Dear Clara,

The printed amplifier in front of your germanium photodiode multiplies the signal, and it also adds photons that carry no signal. Its noise factor $F$ compares the signal-to-noise ratio before and after it. For a strong, shot-noise-limited input and an amplifier without internal loss,
\begin{equation}
F=2n_{\rm sp}\,\frac{G-1}{G}+\frac1G ,
\label{result}
\end{equation}
where $G>1$ is the power gain and $n_{\rm sp}$ the inversion factor defined below. At full inversion $n_{\rm sp}=1$, and $F$ tends to 2 at high gain, which is 3.01 dB. I derive this twice, first by counting photons and then from the field operators. After that I list what each route assumes and apply the result to your receiver.

\subsection*{Conventions}

The detector counts photons during a window $\tau$. The signal fills one mode of this window: one pulse shape and one polarisation. It arrives in a coherent state with mean photon number $n$. The signal-to-noise ratio is electrical, meaning the squared mean signal count divided by the variance of the count. The mean count of spontaneous photons is a constant offset and is subtracted from the signal, but its fluctuations stay in the variance.

Both ratios in the definition of $F$ refer to an ideal detector, which turns every photon into one count. A coherent state has Poisson statistics, so its variance is $n$ and
\begin{equation}
{\rm SNR}_{\rm in}=\frac{n^2}{n}=n,\qquad
F=\frac{{\rm SNR}_{\rm in}}{{\rm SNR}_{\rm out}} .
\label{def}
\end{equation}
The noise figure in decibels is $10\log_{10}F$.

The amplifier has length $L$. Let $a$ be the emission coefficient per unit length, set by the carriers ready to emit, and $b$ the absorption coefficient of the same transition. Both are constant along the amplifier. Then
\begin{equation}
g=a-b>0,\qquad G=e^{gL},\qquad n_{\rm sp}=\frac{a}{a-b} .
\label{coeff}
\end{equation}
Since $n_{\rm sp}-1=b/g$, the inversion factor is at least 1, and it equals 1 when $b=0$. I also write
\begin{equation}
N=n_{\rm sp}(G-1) .
\label{N}
\end{equation}
Both routes will show that $N$ is the mean number of spontaneous photons per mode at the output.

\subsection*{First route: counting photons}

Let $P_k(z)$ be the probability of finding $k$ photons in the signal mode after a distance $z$. Stimulated and spontaneous emission together add a photon at the rate $a(k+1)$ per unit length. Absorption removes one at the rate $bk$. Hence
\begin{equation}
\frac{dP_k}{dz}=a\bigl[kP_{k-1}-(k+1)P_k\bigr]
+b\bigl[(k+1)P_{k+1}-kP_k\bigr] .
\label{master}
\end{equation}

Two moments are enough: the mean $m=\langle k\rangle$ and the factorial moment $f=\langle k(k-1)\rangle$. An emission raises $k$ by 1 and an absorption lowers it by 1, so
\begin{equation}
\frac{dm}{dz}=a(m+1)-bm=gm+a .
\label{mean}
\end{equation}
An emission changes $k(k-1)$ by $2k$, and an absorption changes it by $-2(k-1)$. Weighting each change with its rate gives
\begin{equation}
\frac{df}{dz}=2a\langle k(k+1)\rangle-2b\langle k(k-1)\rangle
=2gf+4am ,
\label{fact}
\end{equation}
where I used $k(k+1)=k(k-1)+2k$.

With $m(0)=n$, Eq.~(\ref{mean}) has the solution
\begin{equation}
m(z)=n\,e^{gz}+n_{\rm sp}\bigl(e^{gz}-1\bigr),\qquad
m(L)=Gn+N .
\label{meansol}
\end{equation}
The first part of $m(L)$ is the amplified signal. The second remains when $n=0$, so $N$ is the spontaneous contribution.

A Poisson input has $f(0)=n^2$. The solution of Eq.~(\ref{fact}) is therefore
\begin{equation}
f(L)=G^2n^2+4a\int_0^L e^{2g(L-z)}\,m(z)\,dz .
\label{fint}
\end{equation}
Two integrals are needed:
\begin{equation}
\int_0^L e^{2g(L-z)}e^{gz}dz=\frac{G(G-1)}{g},\qquad
\int_0^L e^{2g(L-z)}dz=\frac{G^2-1}{2g} .
\label{ints}
\end{equation}
Inserting them and using $a/g=n_{\rm sp}$, we obtain
\begin{equation}
f(L)=G^2n^2+4n_{\rm sp}(n+n_{\rm sp})G(G-1)-2n_{\rm sp}^2(G^2-1) .
\label{fmid}
\end{equation}
The terms in $n_{\rm sp}^2$ combine to $2n_{\rm sp}^2(G-1)^2$, because $4G-2(G+1)=2(G-1)$. This leaves
\begin{equation}
f(L)=G^2n^2+4GnN+2N^2 .
\label{fsol}
\end{equation}

The variance of the photon number is $f+m-m^2$. With Eqs.~(\ref{meansol}) and (\ref{fsol}) it becomes
\begin{equation}
V=Gn+2GnN+N(N+1) .
\label{var}
\end{equation}
The term $Gn$ is the shot noise of the amplified signal. The term $2GnN$ contains the product of signal and spontaneous photons and is their beat noise. The last term is the noise that remains without a signal.

The signal count at the output is $Gn$, so
\begin{equation}
\frac{n}{{\rm SNR}_{\rm out}}=\frac{nV}{(Gn)^2}
=\frac{1+2N}{G}+\frac{N(N+1)}{G^2n} .
\label{finite}
\end{equation}
For a strong signal, $n\to\infty$ at fixed $G$, the last term vanishes. Substituting $N=n_{\rm sp}(G-1)$ in the first gives Eq.~(\ref{result}).

\subsection*{Second route: the field operators}

This route uses no photon-number probabilities. It starts from the annihilation operator $A(z)$ of the signal mode, which must satisfy $[A,A^\dagger]=1$ at every $z$.

Consider emission alone over a short step $dz$. The amplitude grows by the factor $1+a\,dz/2$. Growth alone would change the commutator to $1+a\,dz$, so the emitting carriers must contribute an operator of their own. Let them contribute $s\sqrt{dz}\,U^\dagger$, with $[U,U^\dagger]=1$ and $U$ commuting with $A$ and $A^\dagger$. To first order in $dz$ the commutator becomes
\begin{equation}
1+a\,dz-s^2dz .
\label{step}
\end{equation}
It stays equal to 1 if $s^2=a$. For absorption the amplitude shrinks by $1-b\,dz/2$, and the same argument requires an annihilation operator with the weight $\sqrt{b\,dz}$.

With fresh reservoir operators in each step, the continuous form is
\begin{equation}
\frac{dA}{dz}=\frac g2A+\sqrt a\,u^\dagger(z)+\sqrt b\,v(z),
\label{lang}
\end{equation}
where $[u(z),u^\dagger(z')]=[v(z),v^\dagger(z')]=\delta(z-z')$. The two reservoirs commute with each other and are in their vacuum states.

Integration over the amplifier gives the output operator
\begin{equation}
B=\sqrt G\,A(0)+X^\dagger+Y ,
\label{out}
\end{equation}
with
\begin{equation}
X=\sqrt a\int_0^L e^{g(L-z)/2}u(z)\,dz,\qquad
Y=\sqrt b\int_0^L e^{g(L-z)/2}v(z)\,dz .
\label{XY}
\end{equation}
Their commutators follow from the delta functions:
\begin{equation}
[X,X^\dagger]=\frac ag(G-1)=N,\qquad
[Y,Y^\dagger]=\frac bg(G-1)=N-(G-1) .
\label{comm}
\end{equation}
As a check, $[B,B^\dagger]=G-N+N-(G-1)=1$.

Choose the phase reference so that the coherent input has the real amplitude $\sqrt n$, and write $A(0)=\sqrt n+\delta A$. Then $\delta A$ acts as an annihilation operator on a vacuum state, and
\begin{equation}
B=\sqrt{Gn}+W,\qquad W=\sqrt G\,\delta A+X^\dagger+Y .
\label{W}
\end{equation}
In the vacuum of all three contributions, $X^\dagger$ alone creates quanta. Therefore
\begin{equation}
\langle W\rangle=\langle WW\rangle=0,\qquad
\langle W^\dagger W\rangle=N,\qquad
\langle WW^\dagger\rangle=N+1 .
\label{Wmom}
\end{equation}

The photon number at the output is
\begin{equation}
B^\dagger B=Gn+\sqrt{Gn}\,(W+W^\dagger)+W^\dagger W .
\label{count}
\end{equation}
The middle term is the beat between the amplified signal and the field fluctuations in phase with it. Its variance is $Gn$ times
\begin{equation}
\langle(W+W^\dagger)^2\rangle
=G+N+\bigl[N-(G-1)\bigr]=2N+1 .
\label{quad}
\end{equation}
The three contributions come from the input field, the emitting carriers and the absorbing carriers.

The correlation between the middle and last terms of Eq.~(\ref{count}) contains an odd number of operators linear in $\delta A$, $X$ and $Y$. Its vacuum average is zero. The variance of $W^\dagger W$ does not depend on $n$. Wick's theorem for the vacuum gives it as $\langle W^\dagger W\rangle\langle WW^\dagger\rangle=N(N+1)$, so the full variance agrees with Eq.~(\ref{var}).

For a strong signal the term proportional to $n$ decides the ratio:
\begin{equation}
F=\lim_{n\to\infty}\frac{n\,Gn(2N+1)}{(Gn)^2}
=1+\frac{(2n_{\rm sp}-1)(G-1)}{G} .
\label{Fop}
\end{equation}
Expanding the product reproduces Eq.~(\ref{result}). In this form the 1 is the amplified input noise, and the rest is what the two groups of carriers add. Since $n_{\rm sp}\ge1$, the added part is positive for every $G>1$.

\subsection*{What each route assumes}

The first route assumes that emission and absorption are independent random jumps whose rates depend on the present photon number. Of the input it needs the Poisson distribution of that number. The optical phase never enters, so a phase-randomised laser pulse with the same distribution gives the same $F$.

The second route assumes a linear field equation, one vacuum reservoir for each process, and no correlation between different positions. It takes a coherent input with a definite phase. In place of jump rates it uses the preservation of the commutator.

Both routes share these premises:
\begin{itemize}
\item The signal does not change the carrier populations, so $a$ and $b$ do not depend on $n$.
\item Light travels once through the amplifier, without reflections.
\item The signal is strong enough for the last term of Eq.~(\ref{finite}) to be dropped.
\item There is no internal loss besides absorption by the gain transition.
\end{itemize}

The last premise can be relaxed. Let scattering remove light with a coefficient $\ell$ into empty modes. It then acts in both derivations as an addition to $b$, with $g=a-b-\ell>0$. Equation~(\ref{result}) keeps its form with $a/g$ in place of $n_{\rm sp}$. At full inversion and high gain $F$ then tends to $2a/(a-\ell)$, which exceeds 2.

\subsection*{Numbers for the preamplifier}

Take a model amplifier with an assumed gain of 20 dB, so $G=100$, and an assumed inversion factor $n_{\rm sp}=1.5$. Equation~(\ref{result}) gives $F=2.98$, or a noise figure of 4.74 dB. Full inversion at the same gain would give 2.99 dB.

Let the wavelength be 1310 nm, the input power 1 $\mu$W and the window 100 ps. The photon energy is 0.946 eV. This lies above the direct gap of bulk germanium, 0.8 eV (compiled room-temperature value, Waroquiers 2013), so energy conservation permits direct interband absorption in the diode. The window contains $n=659$ signal photons.

An optical filter passes $M$ modes, the signal mode among them, all with the same $G$ and $n_{\rm sp}$. The modes fluctuate independently, so the last term of Eq.~(\ref{finite}) is multiplied by $M$. For an assumed $M=20$ it adds 0.0673 to $F$, less than a tenth of the strong-signal value.

You can obtain $F$ from an optical power measurement. In one polarisation, a bandwidth $\Delta\nu$ contains $\Delta\nu$ modes per unit time, each with $N$ spontaneous photons. The spontaneous power per unit bandwidth is thus $S=Nh\nu$, and
\begin{equation}
F=\frac{2S}{h\nu\,G}+\frac1G .
\label{ase}
\end{equation}
For the model amplifier this power is 22.5 nW in each GHz, at the amplifier output and in one polarisation.

\subsection*{The photodiode behind it}

Let the diode turn each photon into an electron independently with probability $\eta$. A photon count with mean $m$ and variance $V$ then becomes an electron count with mean $\eta m$ and variance $\eta^2V+\eta(1-\eta)m$. For a strong signal, the noise factor of amplifier and diode together is
\begin{equation}
F_{\rm chain}=2n_{\rm sp}\frac{G-1}{G}+\frac{1}{\eta G} .
\label{chain}
\end{equation}
The diode alone has the noise factor $1/\eta$. The difference is
\begin{equation}
\frac1\eta-F_{\rm chain}=\Bigl(1-\frac1G\Bigr)\Bigl(\frac1\eta-2n_{\rm sp}\Bigr) .
\label{gain}
\end{equation}
If the receiver electronics add no noise, the preamplifier improves the ratio when $2n_{\rm sp}\eta<1$. With an assumed $\eta=0.8$ the model amplifier fails this condition.

Electronic noise changes the verdict. Let it add a variance $\sigma^2$ to the electron count. Without and with the amplifier, for the same $n$ photons,
\begin{equation}
{\rm SNR}_{\rm d}=\frac{(\eta n)^2}{\eta n+\sigma^2},
\label{direct}
\end{equation}
\begin{equation}
{\rm SNR}_{\rm p}=\frac{(\eta Gn)^2}
{\eta^2(2GnN+MN^2)+\eta(Gn+MN)+\sigma^2} .
\label{pre}
\end{equation}
For an assumed $\sigma=800$ electrons, the diode alone reaches a ratio of 0.435, and the preamplified diode reaches 206. The signal term grows as $G^2$ while $\sigma^2$ stays fixed, and this outweighs the beat noise.

The diode alone has the higher signal-to-noise ratio at low electronic noise, and the preamplified diode has the higher one once $\sigma$ exceeds about 28 electrons. The figure shows both ratios against $\sigma$, with $n=659$, $G=100$, $n_{\rm sp}=1.5$, $M=20$ and $\eta=0.8$ held fixed. The ratio of the diode alone falls early, while that of the preamplified diode stays nearly level up to the marked value of the model receiver.

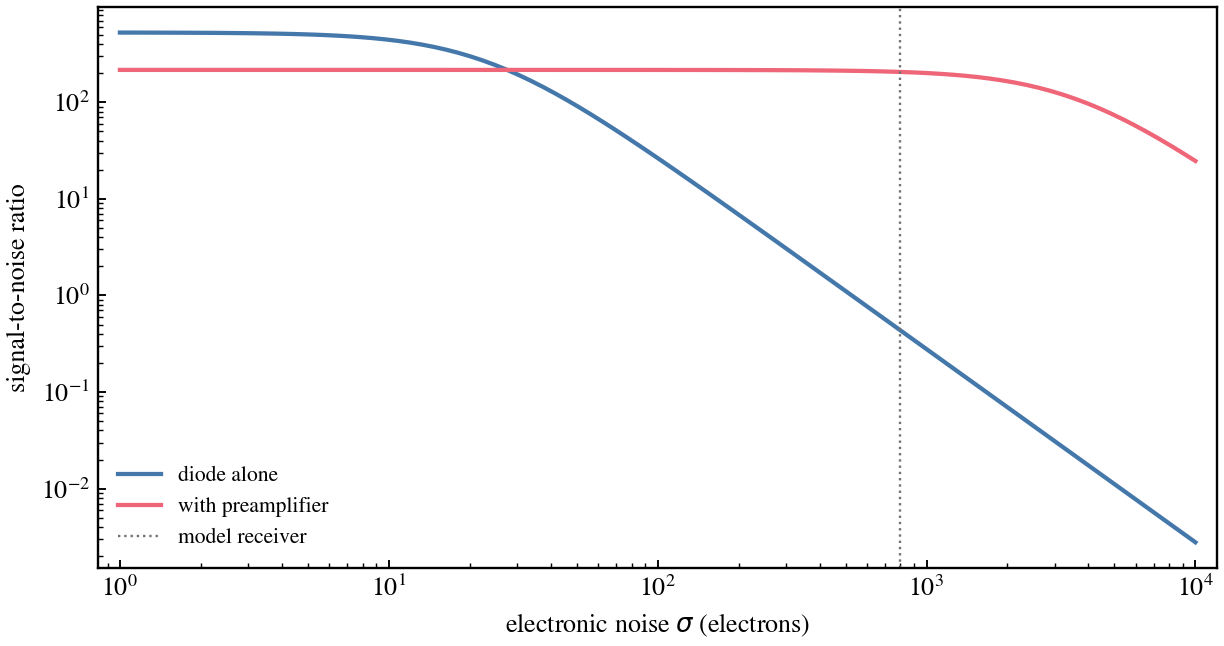

The coupling into the printed amplifier counts in full. If the transition from the silicon waveguide transmits a fraction $\kappa$, a coherent input stays coherent with $\kappa n$ photons. The noise factor referred to the waveguide is then $F/\kappa$. An assumed $\kappa=0.8$ raises the model's noise figure from 4.74 dB to 5.71 dB, and more gain does not recover this loss.